\section{Compressibility of the fluid around a vibrating beam}

A cantilever of length $L$, width $b$, thickness $h$ and density $\rho_c$ vibrates in an unbounded Newtonian fluid of density $\rho$ and shear viscosity $\eta$. A weakly damped flexural mode with vacuum frequency $\omega_v$ has, in the fluid, the frequency and quality factor
\begin{equation}
\frac{\omega_f}{\omega_v}=\left(1+M\Gamma_r\right)^{-1/2},\qquad
Q=\frac{1/M+\Gamma_r}{\Gamma_i},\qquad
M=\frac{\pi\rho b}{4\rho_c h},
\label{eq:cb-result}
\end{equation}
where the hydrodynamic function $\Gamma=\Gamma_r+i\Gamma_i$ is taken at $\omega_f$. This function belongs to an incompressible fluid. We find the step at which that assumption is made, give the fluid a finite sound speed $c$, and derive the first correction to $\omega_f$ and $Q$.

\subsection{The beam and its load}

Let $x$ run along the beam from the clamp, $y$ across its width and $z$ along the deflection $w(x)$. All fields vary as $e^{-i\omega t}$, with amplitudes small enough for linear equations. We take $h\ll b$, so that the fluid sees a sheet in the plane $z=0$, on which it does not slip. With $X=x/L$, the Euler--Bernoulli modes in vacuum are
\begin{equation}
\phi(X)=\cosh\beta X-\cos\beta X-\alpha\,(\sinh\beta X-\sin\beta X),\qquad
\alpha=\frac{\cosh\beta+\cos\beta}{\sinh\beta+\sin\beta},
\end{equation}
where $\cos\beta\cosh\beta=-1$. They obey $\int_0^1\phi^2\,dX=1$, and for Young's modulus $E$ their frequencies are
\begin{equation}
\omega_v=\frac{\beta^2h}{L^2}\sqrt{\frac{E}{12\rho_c}} .
\label{eq:cb-vacuum}
\end{equation}

We assume that the beam is slender, $\beta b/L\ll1$, and that the viscous length $\delta=\sqrt{2\eta/\rho\omega}$ is also short on the scale of the mode, $\beta\delta/L\ll1$. Each cross-section then drives the two-dimensional flow of an infinitely long strip. The force per unit area that the beam exerts on an incompressible fluid is
\begin{equation}
\sigma_0(x,y)=-m_a\omega^2\,\Gamma(\omega)\,w(x)\,P(y),\qquad m_a=\frac{\pi}{4}\rho b^2 ,
\label{eq:cb-load}
\end{equation}
where the profile $P$ has unit integral over the width. This equation defines $\Gamma$. The reaction on the beam adds $m_a\Gamma$ to its mass per unit length $\rho_cbh$, and the ratio $m_a/(\rho_cbh)$ is $M$. Since the added term is the same at every $x$, the vacuum shapes remain the modes. The response of the mode $w=W\phi$ to a driving force is inversely proportional to
\begin{equation}
\omega_v^2-\omega^2(1+M\Gamma)=(1+M\Gamma_r)\left(\omega_f^2-\omega^2-\frac{i\omega^2}{Q}\right).
\label{eq:cb-response}
\end{equation}
Here $\Gamma$ is held at its value at $\omega_f$. We define $\omega_f$ and $Q$ as the parameters of this oscillator with fixed coefficients, rather than by the peak and width of the response with frequency-dependent $\Gamma$. Comparison of real and imaginary parts gives Eq.~\eqref{eq:cb-result}.

A small change of the load enters the equation of motion of the mode, to first order, through its projection on the unperturbed shape. For a changed load $\sigma$, the hydrodynamic function is therefore replaced by $\Gamma+\Delta\Gamma$, where
\begin{equation}
\int w\,\sigma\,dA=-m_a\omega^2\,(\Gamma+\Delta\Gamma)\,W^2L ,
\label{eq:cb-projection}
\end{equation}
with $W$ real and the integral taken over the sheet. By their definition, the changed $\omega_f$ and $Q$ follow from Eq.~\eqref{eq:cb-result} with $\Gamma+\Delta\Gamma$ taken at the changed $\omega_f$.

\subsection{Where incompressibility enters}

Let $\mathbf u$ be the displacement of the fluid. We take its density changes to be adiabatic, so that the pressure perturbation is $p=-\rho c^2\,\nabla\cdot\mathbf u$. With bulk viscosity $\eta_B$, the linearised Navier--Stokes equation reads
\begin{equation}
-\rho\omega^2\mathbf u=-\nabla p-i\omega\left[\eta\nabla^2\mathbf u+\left(\tfrac13\eta+\eta_B\right)\nabla(\nabla\cdot\mathbf u)\right]+\mathbf F ,
\end{equation}
where the force density $\mathbf F$ is the load $\sigma(x,y)$, directed along $z$ and concentrated on the plane $z=0$. In a Fourier expansion with wave vector $\mathbf K$, the parts transverse and parallel to $\mathbf K$ separate:
\begin{equation}
\mathbf u_T=\frac{\mathbf F_T}{-\rho\omega^2-i\omega\eta K^2},\qquad
\mathbf u_L=\frac{\mathbf F_L}{(\rho c^2-i\omega\eta_L)K^2-\rho\omega^2},
\label{eq:cb-split}
\end{equation}
with $\eta_L=\tfrac43\eta+\eta_B$. We assume $\omega\eta_L\ll\rho c^2$ and drop $\eta_L$, so that sound travels without absorption.

The $x$ and $y$ components of $\mathbf u$ are odd in $z$ and vanish on the sheet, as the no-slip condition requires. The $z$ component must equal the deflection:
\begin{equation}
w=(G_T+G_L)\,\sigma\quad\text{on the sheet}.
\label{eq:cb-integral}
\end{equation}
Here $G_T$ and $G_L$ are convolutions over the sheet. Their kernels follow from Eq.~\eqref{eq:cb-split} and, with $k=\omega/c$, have the three-dimensional transforms
\begin{equation}
\tilde G_T=\frac{1-K_z^2/K^2}{-\rho\omega^2-i\omega\eta K^2},\qquad
\tilde G_L=\frac{1}{\rho c^2}\,\frac{K_z^2}{K^2\,(K^2-k^2)} .
\end{equation}
The sound speed is absent from $G_T$, and $G_L$ vanishes as $c\to\infty$. The assumption of incompressibility is thus the omission of $G_L$ from Eq.~\eqref{eq:cb-integral}. The load \eqref{eq:cb-load} is the solution of $G_T\sigma_0=w$ for $\beta b/L\ll1$ and $\beta\delta/L\ll1$.

To find the omitted kernel in real space, write
\begin{equation}
\frac{1}{K^2(K^2-k^2)}=\frac{1}{k^2}\left(\frac{1}{K^2-k^2}-\frac{1}{K^2}\right).
\end{equation}
For outgoing waves the two terms in the bracket are the transforms of $e^{ikr}/4\pi r$ and $1/4\pi r$. The factor $K_z^2$ becomes $-\partial_z^2$, which acts on a function of $r$ in the plane $z=0$ as $-r^{-1}d/dr$. Two points of the sheet a distance $r$ apart are therefore coupled by
\begin{equation}
G_L(r)=-\frac{1}{\rho\omega^2 r}\,\frac{d}{dr}\,\frac{e^{ikr}-1}{4\pi r}=\frac{g(kr)}{8\pi\rho c^2r},
\label{eq:cb-kernel}
\end{equation}
where
\begin{equation}
g(\xi)=\frac{2}{\xi^2}\left[(1-i\xi)e^{i\xi}-1\right]=1+\frac{2i}{3}\xi-\frac{\xi^2}{4}+\cdots .
\label{eq:cb-g}
\end{equation}

\subsection{The first correction}

Put $\sigma=\sigma_0+\sigma_1$ in Eq.~\eqref{eq:cb-integral}. To first order in $G_L$ we have $G_T\sigma_1=-G_L\sigma_0$. This equation need not be solved, because the kernel of $G_T$ is symmetric in its two points:
\begin{equation}
\int w\,\sigma_1\,dA=\int(G_T\sigma_0)\,\sigma_1\,dA=\int\sigma_0\,G_T\sigma_1\,dA=-\int\sigma_0\,G_L\sigma_0\,dA .
\end{equation}
No complex conjugate appears, so the correction contains $\Gamma^2$ rather than $|\Gamma|^2$. Inserting Eqs.~\eqref{eq:cb-load} and \eqref{eq:cb-kernel} and comparing with Eq.~\eqref{eq:cb-projection} gives
\begin{equation}
\Delta\Gamma=\Gamma^2S,\qquad
S=\frac{(kb)^2}{32L}\iint\phi(X)\phi(X')\,P(y)P(y')\,\frac{g(kr)}{r}\,dA\,dA' .
\label{eq:cb-S}
\end{equation}

Write $r=L\sqrt{s^2+d^2}$, with $s=|X-X'|$ and $d=|y-y'|/L$. The two integrals along the beam reduce to one through the autocorrelation of the mode,
\begin{equation}
C(s)=\int_0^{1-s}\phi(X)\,\phi(X+s)\,dX,\qquad C(0)=1,
\end{equation}
and the two signs of $X-X'$ supply a factor 2:
\begin{equation}
S=\frac{(kb)^2}{16}\,\Lambda,\qquad
\Lambda=\left\langle\int_0^1\frac{C(s)\,g(kr)}{\sqrt{s^2+d^2}}\,ds\right\rangle .
\label{eq:cb-Lambda}
\end{equation}
The angle brackets denote the average over $y$ and $y'$ with weight $P(y)P(y')$. Now subtract 1 from the numerator and add it back. The added term integrates to $\operatorname{arsinh}(1/d)$, which tends to $\ln(2/d)$ for small $d$. The remainder stays finite as $d\to0$, and for $\beta b/L\ll1$ and $kb\ll1$ we set $d=0$ in it. The profile then enters through the single constant $\langle\ln|y-y'|\rangle$.

As a model for $P$ we take the real, elliptical profile of potential flow past a strip. With $y=\tfrac12b\cos\theta$ it is $P\,dy=(2/\pi)\sin^2\theta\,d\theta$. In the expansion
\begin{equation}
\ln|\cos\theta-\cos\theta'|=-\ln2-\sum_{n=1}^\infty\frac2n\cos n\theta\,\cos n\theta'
\end{equation}
the averages of $\cos n\theta$ vanish except for $\langle\cos2\theta\rangle=-\tfrac12$. Hence $\langle\ln|y-y'|\rangle=\ln(b/4)-\tfrac14$, and
\begin{equation}
\Delta\Gamma=\frac{(kb)^2}{16}\,\Gamma^2\Lambda,\qquad
\Lambda=\ln\frac{8L}{b}+\frac14+\int_0^1\frac{C(s)\,g(kLs)-1}{s}\,ds .
\label{eq:cb-main}
\end{equation}
No restriction has been placed on $kL$. The relative change of the hydrodynamic function is $\Gamma S$, and first-order theory requires $|\Gamma S|\ll1$.

With subscripts $r$ and $i$ for real and imaginary parts,
\begin{equation}
\Delta\Gamma_r=(\Gamma_r^2-\Gamma_i^2)S_r-2\Gamma_r\Gamma_iS_i,\qquad
\Delta\Gamma_i=2\Gamma_r\Gamma_iS_r+(\Gamma_r^2-\Gamma_i^2)S_i .
\label{eq:cb-parts}
\end{equation}
We vary Eq.~\eqref{eq:cb-result}, remembering that a shift of $\omega_f$ also moves the point at which $\Gamma$ is evaluated. With $\Gamma'=d\Gamma/d\omega$, the results are
\begin{equation}
\frac{\Delta\omega_f}{\omega_f}=-\frac{M\,\Delta\Gamma_r}{2(1+M\Gamma_r)+M\omega_f\Gamma_r'},
\label{eq:cb-dw}
\end{equation}
\begin{equation}
\frac{\Delta Q}{Q}=\frac{M\,(\Delta\Gamma_r+\Gamma_r'\,\Delta\omega_f)}{1+M\Gamma_r}-\frac{\Delta\Gamma_i+\Gamma_i'\,\Delta\omega_f}{\Gamma_i}.
\label{eq:cb-dQ}
\end{equation}

\subsection{Radiated sound and viscous loss}

The mean power delivered to the fluid is $\tfrac12\omega\,\mathrm{Im}\int\sigma^*w\,dA$, which equals $\tfrac12m_a\omega^3W^2L\,(\Gamma_i+\Delta\Gamma_i)$. The longitudinal motion has no dissipation, so the power fed into it, $\tfrac12\omega\,\mathrm{Im}\int\sigma_0^*\,G_L\sigma_0\,dA$, leaves as sound. This integral does contain a complex conjugate, and its contribution to $\Delta\Gamma_i$ is
\begin{equation}
\Gamma_{\rm rad}=|\Gamma|^2S_i .
\end{equation}
By Eq.~\eqref{eq:cb-parts}, the rest of the added loss is
\begin{equation}
\Delta\Gamma_i-\Gamma_{\rm rad}=2\Gamma_i\,\mathrm{Re}(\Gamma S).
\label{eq:cb-viscous}
\end{equation}
This is a change of the viscous dissipation. The transverse motion must supply the displacement $w-G_L\sigma_0$, whose projection on the mode is $W(1+\Gamma S)$. The dissipation is quadratic in this amplitude and is multiplied, to first order, by $1+2\,\mathrm{Re}(\Gamma S)$.

When the beam is short compared with the wavelength of sound, $kL\ll1$, the series \eqref{eq:cb-g} separates the two effects by their order in $k$. The real part $\Lambda_r$ tends to a constant. For the imaginary part we use $\int_0^1C\,ds=\tfrac12\bar\phi^2$, where $\bar\phi=\int_0^1\phi\,dX=2\alpha/\beta$, and obtain
\begin{equation}
\Lambda_i\simeq\tfrac13\,kL\,\bar\phi^2 .
\end{equation}
The viscous change \eqref{eq:cb-viscous} is then of order $c^{-2}$, and the radiation is of order $c^{-3}$. At fixed nonzero $\Gamma_i$, the leading effect of compressibility on the damping is therefore an increase of the viscous loss.

\subsection{A nickel cantilever in sulfur hexafluoride}

Take a single-crystal nickel beam with $L=1000\,\mu\mathrm m$, $b=60\,\mu\mathrm m$ and $h=6\,\mu\mathrm m$, with its length along a cube axis. The compiled room-temperature values listed by Blaschke, $C_{11}=248.1$~GPa and $C_{12}=154.9$~GPa, give
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}=129\ \mathrm{GPa}.
\end{equation}
For the density of the beam we assume $\rho_c=9000\ \mathrm{kg/m^3}$.

The gas is at $p_0=5$~bar and $T=300$~K, and its molecular mass is $m_0=146$~amu. We model it as an ideal gas with an assumed ratio of heat capacities $\gamma=1.1$, an assumed viscosity $\eta=15\ \mu\mathrm{Pa\,s}$ and an assumed bulk viscosity of zero. Then
\begin{equation}
\rho=\frac{p_0m_0}{k_BT}=29.3\ \mathrm{kg/m^3},\qquad
c=\sqrt{\frac{\gamma k_BT}{m_0}}=137\ \mathrm{m/s},
\end{equation}
and $M=0.0255$. For the incompressible hydrodynamic function we assume the form
\begin{equation}
\Gamma=1+A\,(1+i)\,\frac{\delta}{b},\qquad \delta=\sqrt{\frac{2\eta}{\rho\omega}} .
\label{eq:cb-model}
\end{equation}
The first term is the added mass of a strip in potential flow. The second has the phase and frequency dependence of a thin Stokes layer of thickness $\delta$, with an assumed coefficient $A=4$. It follows that $\omega\Gamma'=-(\Gamma-1)/2$. The numbers below are those of this model.

For each mode we solve Eq.~\eqref{eq:cb-result} for $\omega_f$ with Eqs.~\eqref{eq:cb-vacuum} and \eqref{eq:cb-model}, evaluate Eq.~\eqref{eq:cb-main} at $k=\omega_f/c$, and insert the result in Eqs.~\eqref{eq:cb-dw} and \eqref{eq:cb-dQ}.

\begin{center}
\begin{tabular}{lccc}
\hline
Mode & 1 & 2 & 3\\
\hline
$\beta b/L$ & $0.11$ & $0.28$ & $0.47$\\
$\omega_f/2\pi$ (kHz) & $3.60$ & $22.7$ & $63.5$\\
$\Gamma_i=\Gamma_r-1$ & $0.449$ & $0.179$ & $0.107$\\
$Q$ & $90.5$ & $225$ & $377$\\
$kb$ & $0.0099$ & $0.062$ & $0.17$\\
$kL$ & $0.165$ & $1.04$ & $2.91$\\
$\Lambda_r$ & $3.58$ & $3.01$ & $2.54$\\
$\Lambda_i$ & $0.034$ & $0.067$ & $0.064$\\
$\Delta\omega_f/\omega_f$ (ppm) & $-0.51$ & $-12$ & $-73$\\
$\Delta Q/Q$ (\%) & $-0.0064$ & $-0.18$ & $-1.2$\\
$\Gamma_{\rm rad}/\Delta\Gamma_i$ (\%) & $1.6$ & $7.0$ & $12$\\
\hline
\end{tabular}
\end{center}

Of the quantities treated as small, $\beta\delta/L$ and $\delta/b$ are largest in the first mode, where they are $0.013$ and $0.11$. The parameters $\beta b/L$ and $kb$ are largest in the third, as are $|\Gamma S|=0.0054$ and $\omega_f\eta_L/\rho c^2=1.5 \times 10^{-5}$.

Compressibility lowers both the frequency and the quality factor of all three modes. The relative change of $Q$ is more than fifty times that of $\omega_f$, because $\Delta\Gamma_r$ competes with the whole inertia $1/M+\Gamma_r$, whereas $\Delta\Gamma_i$ competes with $\Gamma_i$. In each mode, radiated sound accounts for less than a quarter of the added loss. Keeping just the term $2\Gamma_r\Gamma_iS_r$ of $\Delta\Gamma_i$ in Eq.~\eqref{eq:cb-dQ} gives the estimate
\begin{equation}
\frac{\Delta Q}{Q}\simeq-\frac18\,\Gamma_r\Lambda_r\,(kb)^2,\qquad
kb=\frac{\omega_f}{\omega_v}\,\frac{\beta^2bh}{cL^2}\sqrt{\frac{E}{12\rho_c}},
\end{equation}
which for the fundamental mode differs from the value of Eq.~\eqref{eq:cb-dQ} by $0.17$\%. The factor $\beta^4$ in $(kb)^2$ makes the correction grow with mode number: the incompressible formula overestimates $Q$ by $64$ parts per million in the first mode and by $1.2$\% in the third.

The sound speed $c$ is varied in the figure, with the beam, $\rho$ and $\eta$ fixed, to compare the viscous part $2\,\mathrm{Re}(\Gamma S)$ and the radiated part $\Gamma_{\rm rad}/\Gamma_i$ of the relative added loss in the first and third modes. The curves are approximate: $\Lambda_r$ is held at its tabulated value and $\Lambda_i$ is taken as $\tfrac13kL\bar\phi^2$, which even for the third mode in sulfur hexafluoride gives 0.063 against the full value 0.064. The viscous part falls as $c^{-2}$ and the radiated part as $c^{-3}$, so the viscous part is the larger throughout and dominates more strongly as $c$ grows.

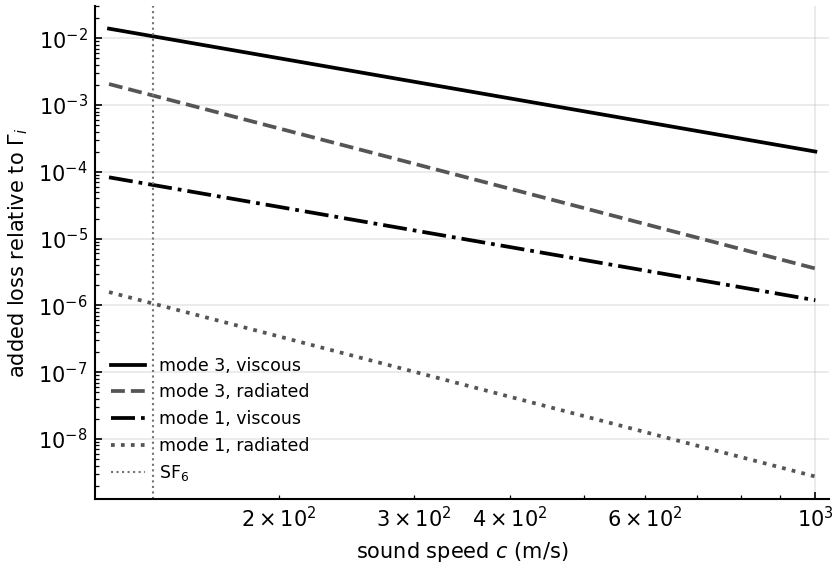

